\section*{Recovering the barrier, attempt frequency and saddle modes of interstitial NO}

A diffusivity measured at several temperatures contains two numbers, a slope and an intercept. For a molecule hopping between cages in silica, they determine the migration barrier and, once the hop length and the number of exits are known, the attempt frequency. The frequencies of the molecule in its cage then give the mean frequency at the saddle.

\subsection*{Model}

An NO molecule with a rigid bond moves through a frozen oxide network. Its $n=5$ coordinates are three for the centre of mass and two for the orientation. All cages are equivalent, with one energy minimum each and $z$ exits. Every exit has one saddle, at energy $E_m$ above the minimum, and leads over a distance $d$ to the next cage. All exits have the same saddle frequencies, and the exit vectors of each cage sum to zero. The motion is classical and harmonic near the minimum and the saddle. The molecule is in thermal equilibrium within its cage, and each outward crossing of a saddle ends in equilibrium in the next cage. Frequencies are in cycles per unit time, and $k$ is Boltzmann's constant.

\textbf{Rate through one exit.} Take mass-weighted normal coordinates $Q_i$ with momenta $P_i$. Each mode of frequency $\nu_i$ at the minimum contributes the phase-space integral
\begin{equation}
\int\!\!\int e^{-[P_i^2+(2\pi\nu_i)^2Q_i^2]/2kT}\,dQ_i\,dP_i=\frac{kT}{\nu_i}.
\end{equation}
At the saddle, one coordinate is unstable and $n-1$ modes have real frequencies $\nu'_j$. The outward flux along the unstable coordinate contributes
\begin{equation}
\int_0^\infty P\,e^{-P^2/2kT}\,dP=kT ,
\end{equation}
and each real mode contributes $kT/\nu'_j$. Dividing the flux by the phase-space integral of the cage cancels all powers of $kT$ and leaves the rate per exit
\begin{equation}
\Gamma=\nu\,e^{-E_m/kT},\qquad
\nu=\frac{\prod_{i=1}^{n}\nu_i}{\prod_{j=1}^{n-1}\nu'_j}.
\end{equation}

\textbf{From rate to diffusivity.} The exits are equally likely and their vectors sum to zero, so the mean of each hop vector is zero whatever the earlier path was. Cross terms between hops therefore average to zero, and $N$ hops give $\langle R^2\rangle=Nd^2$. In a time $t$ the mean number of hops is $z\Gamma t$. With the definition $\langle R^2\rangle=6Dt$ this yields
\begin{equation}
D=\frac{z d^2}{6}\,\nu\,e^{-E_m/kT}.
\end{equation}

\subsection*{Problem}

The following values are made for this exercise.

\begin{center}
\begin{tabular}{cc}
$T$ (K) & $D$ ($\mu$m$^2$ s$^{-1}$)\\ \hline
1023 & 19\\
1123 & 44\\
1223 & 99\\
1323 & 190\\
1423 & 320
\end{tabular}
\end{center}

The third row corresponds to 950 $^\circ$C. Each $D$ has an independent relative standard deviation $s$ of 6\%, rounding included. The temperatures are taken as free of error. The hop length is 0.50 nm with a relative standard deviation $s_d$ of 2\%, and the number of exits is assumed to be 4. The five frequencies at the minimum are 2.1, 2.6, 3.2, 4.1 and 4.8 ps$^{-1}$, each with an independent relative standard deviation $s_f$ of 3\%.

Find $E_m$, $\nu$ and the geometric mean $\bar\nu'$ of the four real saddle frequencies, with their standard deviations. Find also the standard deviation of the fitted $D$ at the temperature of the third row.

\subsection*{Solution}

\textbf{Step 1: fit a line.} Set $x_i=1/kT_i$ and $y_i=\ln(D_i/D_u)$, where $D_u=1\ \mu$m$^2$ s$^{-1}$. The model becomes $y=a-E_m x$ with $a=\ln(zd^2\nu/6D_u)$. To first order, a relative error in $D$ is an absolute error of the same size in $y$, so all $M=5$ points have equal weight. With means $\bar x$, $\bar y$ and $S=\sum_i(x_i-\bar x)^2$, least squares gives
\begin{equation}
E_m=-\frac{1}{S}\sum_i(x_i-\bar x)\,y_i,\qquad a=\bar y+E_m\bar x .
\end{equation}
Here $\bar x$ is 9.62 eV$^{-1}$ and $S$ is 6.36 eV$^{-2}$. The fitted barrier is 0.895 eV. Every residual in $y$ is smaller than $s$.

\textbf{Step 2: extract the attempt frequency.} The definition of $a$ gives
\begin{equation}
\nu=\frac{6D_u e^{a}}{z d^2},
\end{equation}
which is 2.87 ps$^{-1}$.

\textbf{Step 3: extract the saddle mean.} The diffusivity contains the saddle frequencies through their product. The data therefore fix their geometric mean but not the individual values:
\begin{equation}
\bar\nu'=\left(\frac{\prod_{i=1}^{5}\nu_i}{\nu}\right)^{1/4}.
\end{equation}
The result is 3.31 ps$^{-1}$.

\subsection*{How the data errors carry through}

\textbf{Barrier.} Small errors $\delta y_i$ change the slope by $\delta E_m=-\sum_i(x_i-\bar x)\,\delta y_i/S$. Squaring and averaging over independent errors gives
\begin{equation}
\sigma_E=\frac{s}{\sqrt S},
\end{equation}
or 0.024 eV.

\textbf{Attempt frequency.} The covariance of $\bar y$ and $E_m$ is $-s^2\sum_i(x_i-\bar x)/(MS)=0$. The variances of $\bar y$ and $E_m\bar x$ therefore add. Since $\nu$ varies as $d^{-2}$, the hop length adds $4s_d^2$:
\begin{equation}
\sigma_{\ln\nu}^2=s^2\left(\frac1M+\frac{\bar x^2}{S}\right)+4s_d^2 .
\end{equation}
This gives $\sigma_{\ln\nu}$ equal to 0.234. One standard deviation in $\ln\nu$ spans 2.27 to 3.63 ps$^{-1}$. The term $s^2\bar x^2/S$, which comes from the slope, supplies 95.8\% of the variance. At fixed $s$ and $\bar x$, a wider spread of inverse temperatures reduces it through $S$.

\textbf{Saddle mean.} The logarithm of $\bar\nu'$ contains $\ln\nu$ and each $\ln\nu_i$ with weights of magnitude $1/4$. The vibrational errors are independent of those in $D$ and $d$, so
\begin{equation}
\sigma_{\ln\bar\nu'}=\frac14\sqrt{5s_f^2+\sigma_{\ln\nu}^2}.
\end{equation}
This equals 0.0608. The fourth root makes the relative error of the saddle mean smaller than that of $\nu$.

\textbf{Diffusivity from the fit.} The errors of $E_m$ and $a$ share the slope error, and their covariance is $s^2\bar x/S$. Writing the line as $y=\bar y-E_m(x-\bar x)$ takes this into account and gives
\begin{equation}
\sigma_{\ln D}^2(x)=s^2\left[\frac1M+\frac{(x-\bar x)^2}{S}\right].
\end{equation}
At 1223 K the fitted diffusivity is 97.9 $\mu$m$^2$ s$^{-1}$, with $\sigma_{\ln D}$ equal to 0.0270. Treating $a$ and $E_m$ as independent would give 0.322 instead. A prediction of $D$ therefore needs the covariance as well as the two separate error bars.

With the covariance included, $\sigma_{\ln D}$ falls to a minimum at $\bar x$, whereas treating $a$ and $E_m$ as independent makes it grow steadily with $x$. Both versions are plotted for the five temperatures of the table and $s$ equal to 6\%. They agree only at $x=0$, where the fitted line is extrapolated to its intercept $a$.

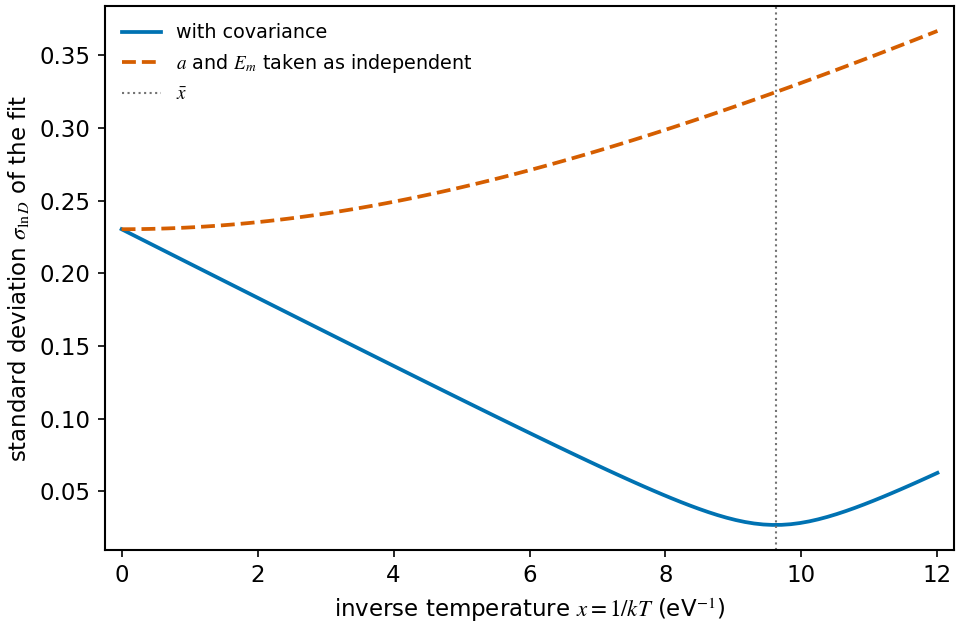

\textbf{Errors shared by all points.} Two kinds of shared error separate cleanly:
\begin{itemize}
\item If every $D_i$ is multiplied by $1+g$, every $y_i$ shifts equally. Then $E_m$ is unchanged and $\nu$ is multiplied by $1+g$.
\item If every recorded absolute temperature is multiplied by $1+g$, every $x_i$ is divided by $1+g$. Then $E_m$ is multiplied by $1+g$, while $E_m\bar x$, $a$ and $\nu$ are unchanged.
\end{itemize}

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard deviation\\ \hline
$E_m$ & 0.895 eV & 0.024 eV\\
$\nu$ & 2.87 ps$^{-1}$ & 0.234 in $\ln\nu$\\
$\bar\nu'$ & 3.31 ps$^{-1}$ & 0.0608 in $\ln\bar\nu'$\\
$D$ at 1223 K & 97.9 $\mu$m$^2$ s$^{-1}$ & 0.0270 in $\ln D$
\end{tabular}
\end{center}

These values belong to the model with rigid NO, a frozen network and the assumed number of exits. For a different $z$ at the same data and $d$, $E_m$ is unchanged, $\nu$ scales as $1/z$ and $\bar\nu'$ scales as $z^{1/4}$.